QUESTION

Normal field of a depleted semiconductor near a right-angle corner

I have a square silicon gate-all-around wire with a side of 30 nm and 10¹⁸ acceptors per cm³. I treat the cross-section as uniformly depleted and the four walls as one equipotential. How does the normal field at a wall fall off towards a corner, what sets the length inside the logarithm, and what does this do to the gate charge that has to balance the depletion charge?

ANSWER

At a distance s from the apex, measured along either wall, the normal field is

    Eₙ(s) = (2qN/(π εₛ)) s ln(s₀/s) + O(s³).

The length s₀ is set by the rest of the cross-section, and for a square it is proportional to the side. The depletion charge keeps its full density right up to the apex. What vanishes there is the normal field at the wall, and with it the gate charge per unit wall area that balances the depletion charge.

1. Premises and signs

The wire is long and uniform along its axis, so the problem is two-dimensional. I use these premises:

• The acceptors are ionised, with uniform density N, and mobile carriers are left out. The charge density is −qN, with q > 0.
• The permittivity εₛ is uniform and isotropic. It includes the factor ε₀.
• Two straight walls meet at a right angle and share the potential φ_w. They are treated as conductor surfaces.
• The potential φ is bounded and continuous up to the walls.

Put the apex at the origin, with one wall along the positive x axis and the other along the positive y axis. The semiconductor fills 0 < θ < π/2 near the apex, in polar coordinates r, θ. Define

    u = φ_w − φ,    k = qN/εₛ.

Poisson's equation reads ∇²φ = qN/εₛ, hence

    ∇²u = −k,    u = 0 on both walls.

The field is E = −∇φ = ∇u. On the wall θ = 0 the normal pointing into the semiconductor is the +y direction, so

    Eₙ(s) = ∂u/∂y = (1/r) ∂u/∂θ, taken at θ = 0 and r = s.

By Gauss's law the wall carries the charge per area σ = εₛEₙ.

2. Why a purely quadratic potential fails

The source is constant, and the Laplacian lowers the power of r by two. This suggests u = r² f(θ). Inserting it gives

    f″ + 4f = −k,
    f = −k/4 + B cos 2θ + C sin 2θ.

The condition f(0) = 0 requires B = k/4. At the other wall this leaves

    f(π/2) = −k/4 − k/4 = −k/2,

which is not zero. The constant C cannot repair it, because sin 2θ vanishes on both walls.

Cartesian derivatives show the same conflict. Along the x wall u is constant, so ∂²u/∂x² = 0 there. Along the y wall ∂²u/∂y² = 0. If the second derivatives were continuous at the apex, both would vanish there and ∇²u would be 0 instead of −k. The second derivatives therefore cannot all be continuous at the apex.

3. The logarithmic term that repairs it

We need a harmonic function that is zero on the first wall and proportional to r² on the second. Take z = x + iy and any fixed reference length ℓ. The imaginary part of z² ln(z/ℓ) is harmonic in the quadrant:

    h = r² [ln(r/ℓ) sin 2θ + θ cos 2θ].

On the walls it has the values

    h = 0 at θ = 0,
    h = −(π/2) r² at θ = π/2.

Start from the simple particular solution −ky²/2. Its Laplacian is −k, it vanishes on the x wall, and it equals −kr²/2 on the y wall. Adding −(k/π)h contributes +kr²/2 on the y wall and nothing on the x wall. The sum

    uₚ = −ky²/2 + (k/π) r² [ln(ℓ/r) sin 2θ − θ cos 2θ]

therefore satisfies ∇²uₚ = −k and vanishes on both walls.

Now differentiate at θ = 0. The term −ky²/2 contributes nothing, since its y derivative is −ky. The bracket has the θ derivative 2 ln(ℓ/r) − 1. Dividing by r and setting r = s gives

    ∂uₚ/∂y = (k/π) s [2 ln(ℓ/s) − 1]
           = (2k/π) s [ln(ℓ/s) − 1/2].

The coefficient 2k/π is thus fixed by the two wall conditions and the source.

4. What the rest of the cross-section can change

Let u be the actual solution and write w = u − uₚ. Then w is harmonic near the apex, bounded, and zero on both walls.

Extend w to the other quadrants by odd reflection:

    w(x, −y) = −w(x, y),    w(−x, y) = −w(x, y).

By the Schwarz reflection principle the extended function is harmonic across the walls, in a disc around the apex with the apex itself removed. Because it is bounded, the singularity at the apex is removable. It can therefore be expanded in the functions rⁿ cos nθ and rⁿ sin nθ. Vanishing at θ = 0 removes the cosines. Vanishing at θ = π/2 requires sin(nπ/2) = 0, so n is even:

    w = c₁ r² sin 2θ + c₂ r⁴ sin 4θ + c₃ r⁶ sin 6θ + …

Its contribution to the normal field on the x wall is

    2c₁ s + 4c₂ s³ + 6c₃ s⁵ + …

The first term has the same power of s as the non-logarithmic part of ∂uₚ/∂y. Collect the two by defining

    ln(s₀/ℓ) = −1/2 + πc₁/k.

The complete result is then

    Eₙ(s) = (2k/π) s ln(s₀/s) + 4c₂ s³ + 6c₃ s⁵ + …

With k = qN/εₛ this is the formula stated at the top. Remote parts of the cross-section enter through s₀ and the higher coefficients, while the factor in front of s ln(1/s) stays fixed.

On the y wall the inward normal derivative is −(1/r) ∂u/∂θ at θ = π/2. There uₚ gives the same expression as before, and the c₁ term again gives 2c₁s. Both walls therefore share one s₀, even if the remote cross-section is not symmetric.

As s → 0 the field tends to zero, whereas Eₙ/s grows without bound. The field thus vanishes more slowly than any linear law.

5. The length s₀ for a square

Let the square occupy 0 < x < a, 0 < y < a. All sums below run over odd n = 1, 3, 5, …

The function kx(a − x)/2 has the Laplacian −k and vanishes at x = 0 and x = a. Its sine series is

    kx(a − x)/2 = Σ (4ka²/(n³π³)) sin(nπx/a).

To make u vanish at y = 0 and y = a as well, subtract harmonic terms that match this series on those two walls:

    u = kx(a − x)/2 − Σ (4ka²/(n³π³)) sin(nπx/a) · cosh(nπ(y − a/2)/a) / cosh(nπ/2).

Each subtracted term is harmonic and vanishes at x = 0 and x = a. At y = 0 and y = a the ratio of hyperbolic cosines is 1, so u = 0 there. The maximum principle makes this solution unique.

The terms of the y derivative are bounded by a constant times 1/n², so the series may be differentiated term by term up to the wall. With t = πs/a,

    Eₙ(s) = (4ka/π²) Σ tanh(nπ/2) sin(nt)/n².

Gauss's law provides a check. The integral of sin(nπs/a) over one side is 2a/(nπ), so the flux through all four walls is 4 · (4ka/π²) · (2a/π) · Σ tanh(nπ/2)/n³. It must equal ka², which requires Σ tanh(nπ/2)/n³ = π³/2⁵. Numerical summation confirms this value.

To find the behaviour at small t, split the hyperbolic tangent:

    tanh(nπ/2) = 1 − 2/(e^(nπ) + 1).

This gives Eₙ = (4ka/π²) [G(t) − H(t)], with

    G(t) = Σ sin(nt)/n²,
    H(t) = 2 Σ sin(nt) / (n² (e^(nπ) + 1)).

First take G. For 0 < t < π its derivative is Σ cos(nt)/n. This is the real part of Σ ζⁿ/n = ½ ln[(1 + ζ)/(1 − ζ)] at ζ = e^(it). Since (1 + ζ)/(1 − ζ) = i cot(t/2), the derivative is ½ ln cot(t/2). With G(0) = 0,

    G(t) = ½ ∫₀ᵗ ln cot(τ/2) dτ.

At small τ, ln cot(τ/2) = ln(2/τ) + O(τ²). Integration gives

    G(t) = (t/2) [ln(2/t) + 1] + O(t³).

In H the exponential makes the sum converge fast enough to expand each sine:

    H(t) = 2St + O(t³),    S = Σ 1/(n (e^(nπ) + 1)) = 0.04145.

Combining the two,

    G − H = (t/2) [ln(2/t) + 1 − 4S] + O(t³).

Multiply by 4ka/π² and insert t = πs/a:

    Eₙ(s) = (2k/π) s [ln(2a/(πs)) + 1 − 4S] + O(s³).

This reproduces the coefficient found from the corner alone, and it identifies the length:

    s₀ = (2a/π) e^(1 − 4S) = 1.466 a.

For the square the remainder is smaller still. The solution u is unchanged when x and y are exchanged. So is uₚ: the exchange turns −ky²/2 into −kx²/2, and the change of the θ cos 2θ term supplies the difference k(x² − y²)/2. Hence w has this symmetry too. Under θ → π/2 − θ, sin 2mθ acquires the factor (−1)^(m+1), so every coefficient cₘ with even m vanishes. The s³ term is absent, and the remainder is O(s⁵).

6. What happens to the charge

The wall charge per area that balances the depletion charge is

    σ(s) = εₛEₙ(s) = (2qN/π) s ln(s₀/s) + higher powers of s.

It goes to zero at the apex, although the density of ionised acceptors there is still N.

A charge count makes the distinction clear. Consider the two wall strips that reach from the apex to a distance s. Per unit length of wire they carry, to the order of the logarithmic formula,

    2 ∫₀ˢ σ(s′) ds′ = (2qN/π) s² [ln(s₀/s) + 1/2].

The small square of side s in the corner contains depletion charge of magnitude qNs² per unit length. The ratio of strip charge to enclosed charge is

    (2/π) [ln(s₀/s) + 1/2],

which grows without bound as s → 0. Close to the apex the strips thus hold more charge than the small square needs, and the excess flux ends on acceptors outside it. The charge per area nevertheless vanishes, because the strip charge scales as s² ln(1/s) while the strip area scales as s.

The link to turn-on needs one more model premise. Let each narrow wall strip face its own gate strip through a capacitance C per area, with the gate voltages set so that the whole wall stays at φ_w. Call the strip turned on when φ_w reaches a chosen value, and leave out the electron charge up to that point. The depletion charge then adds the voltage

    V_dep(s) = σ(s)/C

to what the local gate strip must supply. On a flat part of the wall this term delays turn-on. It tends to zero at the apex, so in this model the delay caused by the depletion charge vanishes there.

7. Numerical illustration

Take the square wire with a = 30 nm and N = 10¹⁸ cm⁻³, fully depleted as in the premises. The wire is assigned the static dielectric constant of bulk silicon, 11.7 at 300 K (compiled value, Ioffe Institute). Then

    k = qN/εₛ = 1.55 × 10¹⁵ V/m²,
    s₀ = 44.0 nm.

At s = 1 nm from the apex the logarithmic formula gives

    Eₙ = (2k/π) s ln(s₀/s) = 3.726 × 10⁴ V/cm.

The complete expression (4ka/π²)[G(t) − H(t)] gives 3.726 × 10⁴ V/cm at the same point. In the middle of a face, where t = π/2, it gives 1.567 × 10⁵ V/cm.

The logarithmic formula is compared with the complete expression along one whole wall, from the apex to the next corner, for a = 30 nm, N = 10¹⁸ cm⁻³ and a dielectric constant of 11.7. The two stay close together as far as the middle of the face. Beyond it they separate, because the complete expression falls to zero again at the next corner, which the logarithmic formula does not include.

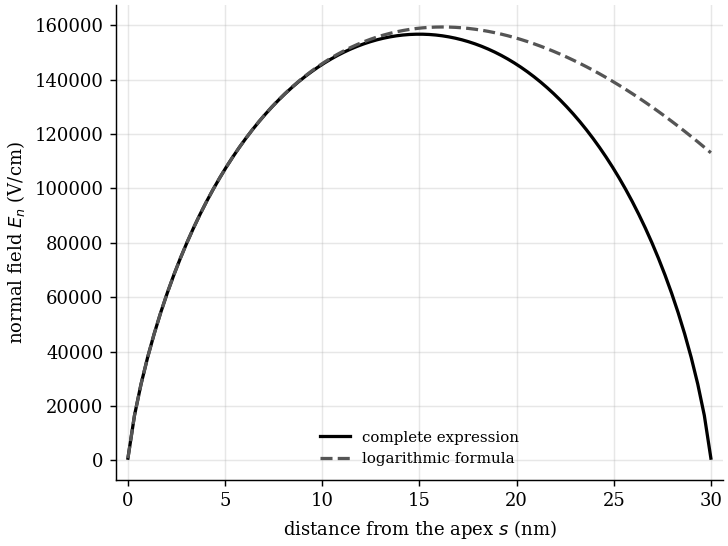

The corresponding wall charges, in elementary charges per area, are

    near the corner:  σ/q = 2.41 × 10¹¹ cm⁻²,
    mid-face:         σ/q = 1.01 × 10¹² cm⁻².

For equal C, the depletion term V_dep at 1 nm from the apex is therefore 0.238 times its mid-face value. The two wall strips reaching from the apex to this point carry 2.73 times the charge magnitude of the acceptors in the corner square between them.